# Reaction entropy and reversible heat from the emf of graphite against lithium

## Statement

**Cell and conventions.** Graphite is the positive electrode, lithium metal the negative one. On the stage-2/stage-1 plateau the phases are taken as LiC$_{12}$ and LiC$_6$ with fixed compositions, and discharge runs

$$\mathrm{Li}+\mathrm{LiC_{12}}\rightarrow 2\,\mathrm{LiC_6},\qquad n=1 .$$

$E$ is the equilibrium potential of graphite minus that of lithium. The current $I$ is positive on discharge, $V$ is the terminal voltage, and $P$ is the heat released per unit time. Primes denote derivatives with respect to $T$ at constant pressure. Reaction quantities are per mole of the reaction as written.

**Thermodynamic relations.**

$$\Delta S=nFE',\qquad \Delta H=-nF(E-TE'),\qquad \Delta C_p=nFTE'' .$$

The heat absorbed in reversible discharge is $T\Delta S$ per mole. At finite current, with the cell held at constant temperature and pressure and no side reaction,

$$P=I(E-V)-ITE' .$$

**Inversion of emf data.** Let $E_{-2},\dots,E_2$ be read at $T_0-2h,\ T_0-h,\ T_0,\ T_0+h,\ T_0+2h$. For the model $E=E_0+a(T-T_0)+\tfrac12 b(T-T_0)^2$, least squares gives

$$E_0=\frac{-3E_{-2}+12E_{-1}+17E_0^{\rm r}+12E_1-3E_2}{35},$$

$$a=\frac{-2E_{-2}-E_{-1}+E_1+2E_2}{10h},\qquad b=\frac{2E_{-2}-E_{-1}-2E_0^{\rm r}-E_1+2E_2}{7h^2},$$

where $E_0^{\rm r}$ is the reading at $T_0$. If the readings have independent errors of standard deviation $s_E$ and the temperatures are error-free,

$$\sigma_{E_0}=s_E\sqrt{\tfrac{17}{35}},\qquad \sigma_a=\frac{s_E}{h\sqrt{10}},\qquad \sigma_b=\frac{s_E}{h^2}\sqrt{\tfrac27}.$$

**Inversion of heat data.** Let $V=E-IR$, with the same $R$ in both directions. Heat powers $P_+$ on discharge and $P_-$ on charge, at the same current magnitude $J$ and at $T_0$, give

$$R=\frac{P_++P_-}{2J^2},\qquad a=-\frac{P_+-P_-}{2JT_0}.$$

## Problem

The following readings are made for the exercise and rounded as data are.

| $T$ / K | $E$ / mV |
|---|---|
| 278 | 87.26 |
| 288 | 86.10 |
| 298 | 85.01 |
| 308 | 83.91 |
| 318 | 82.84 |

Each emf has a standard deviation $s_E$ of 0.01 mV, rounding included. In a separate calorimetric run at 298 K, the cell releases 5.26 mW on discharge at 100 mA and absorbs 1.27 mW on charge at the same current magnitude. Thus $P_-$ is negative. Each heat power has an independent standard deviation $s_P$ of 0.03 mW. Currents are taken as error-free.

Find the emf parameters, the reaction quantities at $T_0$ and the resistance. Test whether the two experiments agree, and find the charging current at which the net heat vanishes.

## Answer

Uncertainties are one standard deviation.

| Quantity at $T_0$ | Value | Uncertainty | Unit |
|---|---|---|---|
| $E_0$ | 85.000 | 0.007 | mV |
| $a=E'$ | -0.1103 | 0.0003 | mV/K |
| $b=E''$ | 2.4 × 10⁻⁴ | 5.3 × 10⁻⁵ | mV/K² |
| $\Delta S$, from emf | -10.64 | 0.03 | J/(mol K) |
| $\Delta S$, from heat | -10.57 | 0.07 | J/(mol K) |
| $\Delta H$ | -11.373 | 0.009 | kJ/mol |
| $\Delta C_p$ | 7.0 | 1.5 | J/(mol K) |
| $R$ | 199.5 | 2.1 | mΩ |
| $J^*$, zero net heat on charge | 163.7 | 2.0 | mA |

The two entropies differ by less than the standard deviation of their difference, so the experiments agree. Since $\Delta S<0$, reversible discharge releases heat: $-T_0\Delta S$ is 3.17 kJ/mol from the emf data. Charging at a current below $J^*$ absorbs heat in this model.

The charging current, with magnitude $j$, is varied in the plot at a fixed temperature of 298 K, with $R$ and $a$ held at their calorimetric values. The curves show the resistive heat $j^2R$, the reversible heat $jT_0a$ and their sum, the net heat released. The sum is negative below $J^*$, vanishes there as the two parts cancel, and is positive above it.

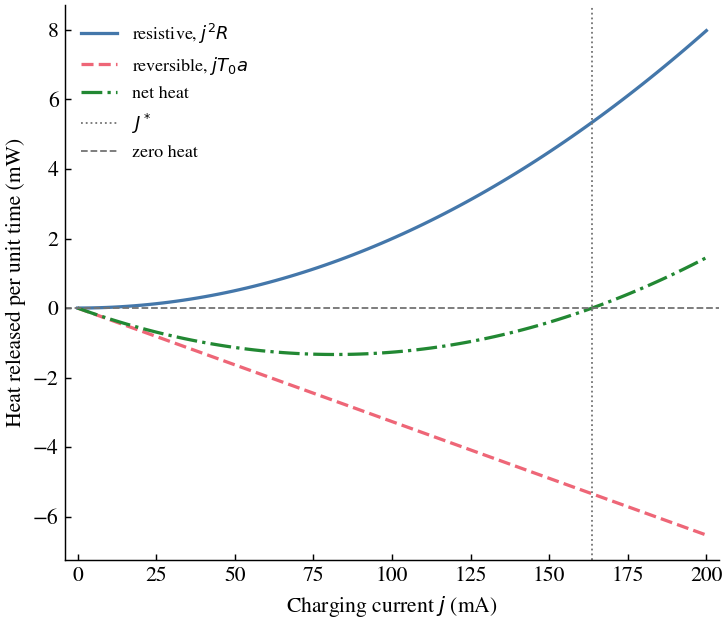

## Proofs

**Reaction quantities.** At constant temperature and pressure, the reversible electrical work delivered per mole is $nFE=-\Delta G$. For phases of fixed composition, $(\partial\Delta G/\partial T)_P=-\Delta S$, hence $\Delta S=nFE'$. Then

$$\Delta H=\Delta G+T\Delta S=-nF(E-TE').$$

Differentiating once more,

$$\Delta C_p=\left(\frac{\partial\Delta H}{\partial T}\right)_P=-nF(E'-E'-TE'')=nFTE''.$$

**Heat at finite current.** The reaction advances at the rate $I/(nF)$. At constant pressure the cell's enthalpy changes at the rate $-P-IV$, because heat and electrical work both leave the cell. At constant temperature this rate is also $I\Delta H/(nF)$. Therefore

$$P=-\frac{I\Delta H}{nF}-IV=I(E-V)-ITE'.$$

As $V\to E$, the heat absorbed per mole becomes $nFTE'=T\Delta S$.

**Least squares.** Put $u=(T-T_0)/h$, so that $u=-2,\dots,2$, and $B=bh^2/2$. With $\sum u^2=10$, $\sum u^4=34$ and vanishing odd sums, the normal equations are

$$\sum E=5E_0+10B,\qquad \sum uE=10ah,\qquad \sum u^2E=10E_0+34B,$$

where sums over $E$ run over the readings. Their solution is

$$E_0=\frac{\sum(17-5u^2)E}{35},\qquad a=\frac{\sum uE}{10h},\qquad b=\frac{\sum(u^2-2)E}{7h^2},$$

which gives the stated weights.

**Errors in the emf parameters.** A linear estimate $\sum c_iE_i$ has variance $s_E^2\sum c_i^2$. Inserting the weights gives the three stated standard deviations. The weights of $a$ are odd in $u$ and those of $E_0$ are even, so these two estimates are uncorrelated. With $n=1$,

$$\sigma_{\Delta S}=F\sigma_a,\qquad \sigma_{\Delta C_p}=FT_0\sigma_b,\qquad \sigma_{\Delta H}=F\sqrt{\sigma_{E_0}^2+T_0^2\sigma_a^2}.$$

Here $T_0\sigma_a$ is more than ten times $\sigma_{E_0}$, so the slope dominates the error in $\Delta H$. The relative error of $\Delta C_p$ exceeds one fifth. Doubling $h$ at the same $s_E$ would divide $\sigma_b$ by four, provided the quadratic model holds over the wider range.

**Offset and drift.** A common voltage offset shifts $E_0$ by its full amount and cancels from $a$ and $b$, whose weights sum to zero. A drift that adds $\delta$ from each temperature to the next changes $a$ by $\delta/h$ and leaves $b$ unchanged. If $\delta=s_E$, this shift is $\sqrt{10}\,\sigma_a$.

**Heat inversion and its errors.** Substituting $V=E-IR$ and $I=\pm J$ gives

$$P_\pm=J^2R\mp JT_0a .$$

The sum isolates $R$ and the difference isolates $a$. Independent errors then give

$$\sigma_R=\frac{s_P}{\sqrt2\,J^2},\qquad \sigma_a^{\rm heat}=\frac{s_P}{\sqrt2\,JT_0},$$

and multiplying the latter by $F$ gives the calorimetric entropy error. A common offset $p$ in both heat powers cancels from $a$ but shifts $R$ by $p/J^2$.

**Zero net heat on charge.** At a charging current of magnitude $j$, the heat released is $j(jR+T_0a)$. For $a<0$ and $R>0$ it is negative when $0<j<J^*$, with

$$J^*=-\frac{T_0a}{R}=J\,\frac{P_+-P_-}{P_++P_-},$$

where $a$ is the calorimetric value. Its derivatives with respect to $P_+$ and $P_-$ are $2JP_-/(P_++P_-)^2$ and $-2JP_+/(P_++P_-)^2$. To first order in the errors,

$$\sigma_{J^*}=\frac{2Js_P\sqrt{P_+^2+P_-^2}}{(P_++P_-)^2}.$$